# Legendre transform and one-particle-irreducible vertex functions

## 1. Premises and conventions

I work with $N$ real variables $\phi_i$ on the sites $\mathbf x_i$ of a periodic hypercubic lattice of spacing $\ell$ in $d$ dimensions. The energy in units of $k_BT$ is $S[\phi]$, and a source $h_i$ couples linearly to each variable. With $h\cdot\phi=\sum_i h_i\phi_i$,

$$Z[h]=\int d^N\phi\;e^{-S[\phi]+h\cdot\phi},\qquad W[h]=\ln Z[h]. \tag{1}$$

My premises are the following.

- **P1.** $S$ is continuous and $S\ge c_1\sum_i\phi_i^4-c_2$, with constants $c_1>0$ and $c_2$.
- **P2.** $S$ is even: $S[-\phi]=S[\phi]$.
- **P3.** $S$ is invariant under the lattice translations and the point group of the hypercube.
- **P4.** Where I treat the wavevector as continuous, I take $N\to\infty$ at $h=0$. I assume that the connected two- and four-point functions then have limits that are absolutely summable over relative positions, that the two-point function has a positive sum and an absolutely convergent second moment, and that the limit commutes with these sums.

By the symmetric phase I mean the state at $h=0$ under P2 and P4. Section 2, and Section 3 up to equation (9), need P1 alone. Equations (10) and (11) also need P2.

By P1 the integral (1) and all its derivatives with respect to $h$ converge, uniformly on bounded sets of $h$. So $W$ is smooth, and I define the connected correlation functions as

$$G^{(n)}_{i_1\dots i_n}=\frac{\partial^nW}{\partial h_{i_1}\cdots\partial h_{i_n}}. \tag{2}$$

Each derivative of $Z$ brings down one factor of $\phi$. Writing $\langle\cdots\rangle$ for the average with the normalised weight of (1), I find for the first two

$$M_i\equiv\frac{\partial W}{\partial h_i}=\langle\phi_i\rangle,\qquad G_{ij}\equiv G^{(2)}_{ij}=\frac{\partial M_i}{\partial h_j}=\langle\phi_i\phi_j\rangle-M_iM_j. \tag{3}$$

I call $G$ the full propagator. Repeated site indices are summed in Sections 2 to 4.

## 2. The Legendre transform

To use $M$ as the independent variable I have to show that each $M$ belongs to one and just one $h$.

**Uniqueness.** For a real vector $y\ne0$, equation (3) gives

$$y_iG_{ij}y_j=\big\langle\,[\,y\cdot(\phi-M)\,]^2\big\rangle>0.$$

The inequality is strict because the weight is positive everywhere, while the bracket vanishes on a hyperplane of zero volume. Thus $G$ is positive definite, $W$ is strictly convex, and $h\cdot M-W[h]$ has at most one stationary point in $h$, a maximum.

**Existence.** I restrict the integral (1) to the unit ball centred at $R\,h/|h|$. There $h\cdot\phi\ge(R-1)|h|$, and $S$ has an upper bound that depends on $R$ but not on $h$. Hence $W[h]\ge(R-1)|h|-c_R$ with a constant $c_R$. Choosing $R>|M|+1$ shows that $h\cdot M-W[h]\to-\infty$ as $|h|\to\infty$. The maximum is therefore attained, and at it $\partial W/\partial h_i=M_i$.

Since $G$ is invertible, the inverse function theorem makes the solution $h[M]$ smooth. I define

$$\Gamma[M]=h[M]\cdot M-W\big[h[M]\big],\qquad \Gamma^{(n)}_{i_1\dots i_n}=\frac{\partial^n\Gamma}{\partial M_{i_1}\cdots\partial M_{i_n}}, \tag{4}$$

and call the $\Gamma^{(n)}$ vertex functions. The sum $h\cdot M$ is the lattice form of $\int hM$.

Differentiating (4) with the chain rule,

$$\frac{\partial\Gamma}{\partial M_i}=h_i+\left(M_j-\frac{\partial W}{\partial h_j}\right)\frac{\partial h_j}{\partial M_i}.$$

The bracket vanishes by (3), which leaves the equation of state

$$\frac{\partial\Gamma}{\partial M_i}=h_i. \tag{5}$$

A second derivative gives $\Gamma^{(2)}_{ik}=\partial h_i/\partial M_k$. The Jacobian matrices of mutually inverse maps are inverse to each other:

$$\Gamma^{(2)}_{ik}\,G_{kj}=\frac{\partial h_i}{\partial M_k}\frac{\partial M_k}{\partial h_j}=\delta_{ij}. \tag{6}$$

This holds at every $h$, with $\Gamma^{(2)}$ taken at the corresponding $M$. It follows that $\Gamma^{(2)}$ is positive definite and $\Gamma$ strictly convex. By (5), the mean value at zero source is the minimum of $\Gamma$.

## 3. Three- and four-point functions

Because (6) holds at every $h$, I may differentiate it. I need two rules. The first is the chain rule for a function of $M$,

$$\frac{\partial}{\partial h_k}=\frac{\partial M_{k'}}{\partial h_k}\frac{\partial}{\partial M_{k'}}=G_{kk'}\frac{\partial}{\partial M_{k'}}. \tag{7}$$

Applied to a vertex function, it adds one index and attaches a full propagator to it. The second is the derivative of an inverse matrix: varying (6) gives $\delta\Gamma^{(2)}\,G+\Gamma^{(2)}\,\delta G=0$, so $\delta G=-G\,\delta\Gamma^{(2)}\,G$. Together they give

$$G^{(3)}_{ijk}=\frac{\partial G_{ij}}{\partial h_k}=-G_{ii'}G_{jj'}G_{kk'}\,\Gamma^{(3)}_{i'j'k'}. \tag{8}$$

Now I differentiate (8) with respect to $h_l$. The derivative can act on four factors. On $\Gamma^{(3)}$, rule (7) produces $G_{ll'}\Gamma^{(4)}_{i'j'k'l'}$, and the minus sign stays. On the first propagator, equation (8) itself applies and brings a second minus sign. After renaming the summed indices, that term is

$$+\,G_{ii'}G_{ll'}\,\Gamma^{(3)}_{i'l'r}\,G_{rs}\,\Gamma^{(3)}_{sj'k'}\,G_{jj'}G_{kk'}.$$

The other two propagators give the same expression with $l$ paired with $j$ or with $k$. The sum is

$$\begin{aligned}G^{(4)}_{ijkl}=G_{ii'}G_{jj'}G_{kk'}G_{ll'}\Big[&-\Gamma^{(4)}_{i'j'k'l'}+\Gamma^{(3)}_{i'l'r}G_{rs}\Gamma^{(3)}_{sj'k'}\\&+\Gamma^{(3)}_{j'l'r}G_{rs}\Gamma^{(3)}_{si'k'}+\Gamma^{(3)}_{k'l'r}G_{rs}\Gamma^{(3)}_{si'j'}\Big].\end{aligned} \tag{9}$$

Here I bring in P2. Substituting $\phi\to-\phi$ in (1) shows that $W$ is even in $h$. Then $M[h]$ is odd, its inverse $h[M]$ is odd, and $\Gamma$ is even by (4). At $h=0$ I therefore have $M=0$, and all odd derivatives of $W$ and $\Gamma$ vanish. The three terms with $\Gamma^{(3)}$ drop out of (9):

$$G^{(4)}_{ijkl}=-G_{ii'}G_{jj'}G_{kk'}G_{ll'}\,\Gamma^{(4)}_{i'j'k'l'}\qquad(h=0). \tag{10}$$

With the odd moments zero, four derivatives of $\ln Z$ express the left side as

$$G^{(4)}_{ijkl}=\langle\phi_i\phi_j\phi_k\phi_l\rangle-G_{ij}G_{kl}-G_{ik}G_{jl}-G_{il}G_{jk}. \tag{11}$$

So the second and fourth moments determine $\Gamma^{(4)}$: I form the connected part (11), remove a full propagator from each leg, and reverse the sign.

## 4. Wavevector space and the response coefficients

I stay at $h=0$ and add P3. The functions $G^{(n)}$ are then translation invariant, and so are the $\Gamma^{(n)}$, because translating $h$ translates $M$ and leaves (4) unchanged. For either kind of function, written $F^{(n)}$, I define the transform by

$$\sum_{i_1\dots i_n}F^{(n)}_{i_1\dots i_n}\,e^{-\mathrm i(\mathbf p_1\cdot\mathbf x_{i_1}+\dots+\mathbf p_n\cdot\mathbf x_{i_n})}=N\,\delta_{\mathbf p_1+\dots+\mathbf p_n,\,0}\;F_n(\mathbf p_1,\dots,\mathbf p_n). \tag{12}$$

The Kronecker symbol is understood modulo reciprocal lattice vectors. I abbreviate $F_2(\mathbf p,-\mathbf p)$ to $F_2(\mathbf p)$, and write $F_n(0)$ when all wavevectors vanish. The propagator depends on the separation $\mathbf x=\mathbf x_i-\mathbf x_j$ and is even in it, so

$$G_2(\mathbf p)=\sum_{\mathbf x}G(\mathbf x)\,e^{-\mathrm i\mathbf p\cdot\mathbf x},\qquad \sum_i e^{-\mathrm i\mathbf p\cdot\mathbf x_i}\,G_{ii'}=G_2(\mathbf p)\,e^{-\mathrm i\mathbf p\cdot\mathbf x_{i'}}. \tag{13}$$

Plane waves are thus eigenvectors of $G$, and by the same argument of $\Gamma^{(2)}$. Equation (6) becomes a relation between eigenvalues,

$$\Gamma_2(\mathbf p)\,G_2(\mathbf p)=1. \tag{14}$$

Transforming (10) and using (13) once on each leg gives

$$G_4(\mathbf p_1,\dots,\mathbf p_4)=-\Gamma_4(\mathbf p_1,\dots,\mathbf p_4)\prod_{n=1}^4G_2(\mathbf p_n). \tag{15}$$

**Susceptibilities.** A uniform source $h_i=h$ produces a uniform mean $M_i=m$. I define $\chi$ and $\chi_4$ by

$$m=\chi h+\frac{\chi_4}{6}h^3+\dots \tag{16}$$

A derivative with respect to the uniform source is the sum of the derivatives with respect to all $h_j$. Hence $\chi=\sum_jG_{ij}=G_2(0)$ and $\chi_4=\sum_{jkl}G^{(4)}_{ijkl}=G_4(0)$. Equations (14) and (15) at zero wavevector give

$$\boxed{\chi=\frac1{\Gamma_2(0)},\qquad \chi_4=-\Gamma_4(0)\,\chi^4.} \tag{17}$$

The equation of state leads to the same result. For uniform $M$, the Taylor series of $\Gamma$ and equation (5) read

$$\frac{\Gamma}{N}=\frac{\Gamma[0]}{N}+\frac{\Gamma_2(0)}2m^2+\frac{\Gamma_4(0)}{24}m^4+\dots,\qquad h=\Gamma_2(0)\,m+\frac{\Gamma_4(0)}6m^3+\dots \tag{18}$$

Inserting (16), I get $\Gamma_2(0)\chi=1$ at order $h$ and $\Gamma_2(0)\chi_4+\Gamma_4(0)\chi^3=0$ at order $h^3$, which is (17). Three of the four factors of $\chi$ come from $m^3$, and the fourth from dividing by $\Gamma_2(0)$.

**Correlation length.** Under P4 I define $\xi$ through the second moment,

$$\xi^2=\frac1{2d}\,\frac{\sum_{\mathbf x}|\mathbf x|^2G(\mathbf x)}{\sum_{\mathbf x}G(\mathbf x)}. \tag{19}$$

I expand the exponential in (13). The linear term vanishes because $G(\mathbf x)$ is even. In the quadratic term, the point group removes the products of different components and makes the $d$ squares contribute equally, so $(\mathbf p\cdot\mathbf x)^2$ may be replaced by $p^2|\mathbf x|^2/d$. Therefore

$$G_2(\mathbf p)=\chi\,\big[1-\xi^2p^2+o(p^2)\big],\qquad \Gamma_2(\mathbf p)=\chi^{-1}\big[1+\xi^2p^2+o(p^2)\big],$$

where the second form follows from (14). Reading off the coefficient of $p^2$,

$$\boxed{\xi^2=\chi\,\frac{d\Gamma_2}{dp^2}\bigg|_{p=0}.} \tag{20}$$

## 5. Why the vertex functions are one-particle irreducible

For this section I take $S=\tfrac12\phi\cdot K\phi+V[\phi]$, with $K$ symmetric and positive definite and $V$ a polynomial, and I treat all quantities as formal power series in $V$ and $h$. Let $W_0$ be the value of $W$ at $V=0$, $h=0$. By Wick's theorem and the linked-cluster theorem, $W-W_0$ is the sum of connected diagrams. Their lines are $K^{-1}$, their vertices come from $-V$ or are one-legged source vertices $h$, and each diagram is divided by the number of its symmetries.

I call a line a bridge if cutting it disconnects the diagram. A connected diagram without bridges is one-particle irreducible. Cutting all bridges of a diagram leaves blocks, each of which is a single source vertex or an irreducible diagram built from $V$. The blocks and bridges form a tree, so

$$(\text{number of blocks})-(\text{number of bridges})=1.$$

I multiply each diagram by this identity. Then $W-W_0$ is the sum of diagrams with one marked block minus the sum of diagrams with one marked bridge. Each of these sums is obtained by attaching independent branches to the marked part and dividing by the symmetries of that part. The sum of all branches, including the line by which they hang, is $\partial W/\partial h=M$.

- A marked source vertex gives $h\cdot M$.
- A marked irreducible block gives $\Phi[M]$, defined as the sum of all irreducible diagrams built from $V$, with a factor $M$ in place of each external line.
- A marked bridge has at each end a branch without its line, which is $KM$. With a factor $\tfrac12$ for exchanging the ends, it gives $\tfrac12(KM)\cdot K^{-1}(KM)=\tfrac12M\cdot KM$.

Thus $W-W_0=h\cdot M+\Phi[M]-\tfrac12M\cdot KM$, and (4) becomes

$$\Gamma[M]=-W_0+\tfrac12M\cdot KM-\Phi[M]. \tag{21}$$

So, at $M=0$, $\Gamma^{(2)}$ is $K$ minus the irreducible two-leg diagrams, and for $n\ge3$ the function $\Gamma^{(n)}$ is minus the sum of the irreducible $n$-leg diagrams, all without external lines.

I check this on one variable with $S=\phi^2/2+u\phi^4/24$ and $u>0$. Expanding in $u$, with the Gaussian moments $(2n-1)!!$ for $\phi^{2n}$, gives to second order

$$G_2=1-\tfrac12u+\tfrac23u^2,\qquad \langle\phi^4\rangle=3-4u+\tfrac{33}4u^2,\qquad G_4=-u+\tfrac72u^2,$$

the last by (11). Equations (6) and (10) then yield, to the same order,

$$\Gamma_2=\frac1{G_2}=1+\tfrac12u-\tfrac5{12}u^2,\qquad \Gamma_4=-\frac{G_4}{G_2^4}=u-\tfrac32u^2.$$

In $\Gamma_2$, the term $u/2$ is the single loop. The second-order term is the loop carrying another loop, $-u^2/4$, plus two vertices joined by three lines, $-u^2/6$. The reducible chain of two loops contributes $u^2/4$ to $G_2$ and has cancelled from $\Gamma_2$. In $\Gamma_4$, each of the three pairings of the legs contributes $-u^2/2$. The four reducible diagrams with a loop on one leg contribute $2u^2$ to $G_4$ and have been removed by the division by $G_2^4$. Both results agree with (21).

## 6. Dielectric stiffness and its quartic coefficient

I now take $d=3$ and let $\phi_i=P_i$ be the polarisation of cell $i$ along one cube axis. The cell volume is $v=\ell^3$. A field $E_i$ along that axis adds the energy $-vE_iP_i$, so

$$h_i=\frac{E_i}{\theta},\qquad \theta\equiv\frac{k_BT}{v}.$$

For a uniform mean polarisation $P$, the free energy per volume is $f=\theta\,\Gamma/N$, and (5) reads $E=df/dP$. I define the dielectric stiffness $A$ and the quartic coefficient $B$, in SI units, by

$$f=f_0+\tfrac12AP^2+\tfrac14BP^4+\dots$$

Comparison with (18) identifies them as vertex functions at zero wavevector:

$$A=\theta\,\Gamma_2(0),\qquad B=\frac{\theta}{6}\,\Gamma_4(0). \tag{22}$$

Equations (16) and (17) then give the response,

$$P=\frac{\chi}{\theta}E+\frac{\chi_4}{6\theta^3}E^3+\dots=\frac EA-\frac{B}{A^4}E^3+\dots \tag{23}$$

I include all other polarisation as a constant background $\varepsilon_\infty$, so that the displacement is $D=\varepsilon_0\varepsilon_\infty E+P$. The differential relative permittivity is

$$\varepsilon(E)=\frac1{\varepsilon_0}\frac{dD}{dE}=\varepsilon_\infty+\frac1{\varepsilon_0A}-\frac{3B}{\varepsilon_0A^4}E^2+\dots \tag{24}$$

## 7. Numerical illustration: a model for cubic BaTiO₃

**The model.** I assume a rigid simple cubic lattice with one polarisation component, a quartic well in each cell and a nearest-neighbour coupling, with no long-range dipolar interaction:

$$S=\frac1\theta\Big[\frac b4\sum_iP_i^4-J\sum_{\langle ik\rangle}P_iP_k\Big],\qquad b>0,\quad J>0.$$

Each bond is counted once. This $S$ satisfies P1 to P3.

For any probability density $\rho$ with mean $M$, Gibbs' inequality $\int\rho\ln(\rho/\rho_h)\ge0$, with $\rho_h=e^{-S+h\cdot\phi-W}$ and $h=h[M]$, gives $\langle S+\ln\rho\rangle_\rho\ge\Gamma[M]$. Equality holds at $\rho=\rho_h$, so $\Gamma$ is the minimum of the left side. As a further premise I adopt the mean-field prescription, which restricts this minimisation to products of single-cell densities. The bond term then factorises, and the same inequality for one cell gives

$$\Gamma_{\rm MF}[M]=\sum_i\gamma(M_i)-\frac J\theta\sum_{\langle ik\rangle}M_iM_k, \tag{25}$$

where $\gamma$ is the transform (4) for one cell with weight $e^{-bP^4/4\theta}$.

**The single cell.** With $P=P_sx$ and $P_s=(4\theta/b)^{1/4}$, the weight is $e^{-x^4}$. Substituting $t=x^4$ gives $\int_0^\infty x^ne^{-x^4}dx=\tfrac14\Gamma_{\rm E}\big(\tfrac{n+1}4\big)$, where $\Gamma_{\rm E}$ is Euler's gamma function. Hence $\langle x^4\rangle=\tfrac14$, and $\langle x^2\rangle=\mu\equiv\Gamma_{\rm E}(\tfrac34)/\Gamma_{\rm E}(\tfrac14)$, which equals 0.3380. Equations (6), (10) and (11) for one variable give

$$\gamma''(0)=\frac1{\mu P_s^2},\qquad \gamma''''(0)=\frac{3\mu^2-\tfrac14}{\mu^4P_s^4}.$$

**The lattice.** The bond term in (25) is quadratic, so it enters $\Gamma_2$ and leaves $\Gamma_4$ unchanged:

$$\Gamma_2(\mathbf p)=\gamma''(0)-\frac{2J}\theta\sum_{\nu=1}^3\cos p_\nu\ell,\qquad \Gamma_4=\gamma''''(0).$$

Expanding the cosines gives $d\Gamma_2/dp^2=J\ell^2/\theta$ at $p=0$. With (20) and (22),

$$A=\frac{\sqrt{\theta b}}{2\mu}-6J,\qquad B=\frac{12\mu^2-1}{96\mu^4}\,b,\qquad \xi=\ell\sqrt{\frac JA}. \tag{26}$$

The stiffness can be written as $A=6J\big(\sqrt{T/T_0}-1\big)$, with $T_0=144\mu^2J^2v/(bk_B)$. For $T>T_0$ I have $\Gamma_2(\mathbf p)\ge\Gamma_2(0)>0$. The equation of state of (25) is then invertible near $M=0$, and equations (5) to (10) and (12) to (20) apply there to $\Gamma_{\rm MF}$, with the $G^{(n)}$ defined as the derivatives of its transform $h\cdot M-\Gamma_{\rm MF}$ with respect to $h$. Since $B$ is independent of $T$ in this model, the cubic response $-B/A^4$ diverges as $(T-T_0)^{-4}$ through the four propagators, while the vertex stays finite.

**Inputs.** For tetragonal BaTiO₃ at 300 K, the compiled lattice constants are $a$ = 3.994 Å and $c$ = 4.034 Å (listed by Wikipedia). The compiled mean high-frequency dielectric constant of the tetragonal form is 5.75 (He 2017, temperature not stated). I assume that the volume $v=a^2c$ and this $\varepsilon_\infty$ carry over to the cubic model, which gives $\ell$ = 4.007 Å.

I take the assumed parameters $b$ = 2.0 × 10⁹ V m⁵/C³ and $J$ = 1.0 × 10⁸ V m/C. They give $T_0$ = 383 K, below the chosen temperature $T$ = 450 K, at which $\theta$ = 9.65 × 10⁷ J/m³. The following results belong to this mean-field model, not to the material.

| Quantity | Value |
|---|---|
| $\Gamma_2(0)$ | 0.519 m⁴/C² |
| $\Gamma_4(0)$ | 36.8 m⁸/C⁴ |
| $\chi=1/\Gamma_2(0)$ | 1.93 C²/m⁴ |
| $\chi_4=-\Gamma_4(0)\chi^4$ | −509 C⁴/m⁸ |
| Correlation length $\xi$ | 5.66 Å |
| Stiffness $A$ | 5.01 × 10⁷ V m/C |
| Quartic coefficient $B$ | 5.92 × 10⁸ V m⁵/C³ |
| Permittivity $\varepsilon(0)$ | 2260 |
| Cubic response $-B/A^4$ | −9.43 × 10⁻²³ C m/V³ |

**Comparison with the unexpanded equation of state.** For uniform $P$, equations (5) and (25) give $\theta\gamma'(P)=E+6JP\equiv E_{\rm loc}$. So $P$ is the mean polarisation of one cell in the local field $E_{\rm loc}$:

$$P=P_s\,\frac{\int_0^\infty x\sinh(yx)\,e^{-x^4}dx}{\int_0^\infty\cosh(yx)\,e^{-x^4}dx},\qquad y=\frac{P_sE_{\rm loc}}\theta,\qquad E=E_{\rm loc}-6JP.$$

I choose $E_{\rm loc}$ = 1.0 × 10⁷ V/m. Numerical integration gives $P$ = 0.01538 C/m² at the applied field $E$ = 7.721 × 10⁵ V/m. The departure from linear response is $P-E/A$ = −4.30 × 10⁻⁵ C/m². The four-point vertex predicts, through (23), $-BE^3/A^4$ = −4.34 × 10⁻⁵ C/m², and the two agree within 2 per cent.

The prediction $BE^3/A^4$ of the four-point vertex follows the departure $E/A-P$ of the unexpanded equation of state at weak fields, and overestimates it more and more as the field grows. I plot both against $E_{\rm loc}$, with $E=E_{\rm loc}-6JP$ at each point, at $T$ = 450 K and with $b$ and $J$ as above. The gap between the curves comes from the terms of order $E^5$ and higher that are not written out in (23).

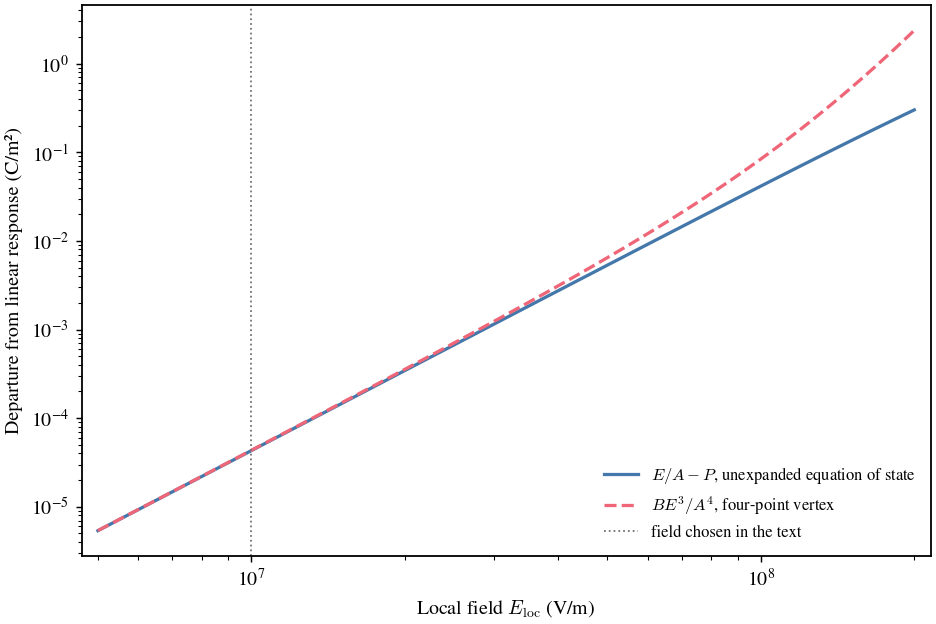

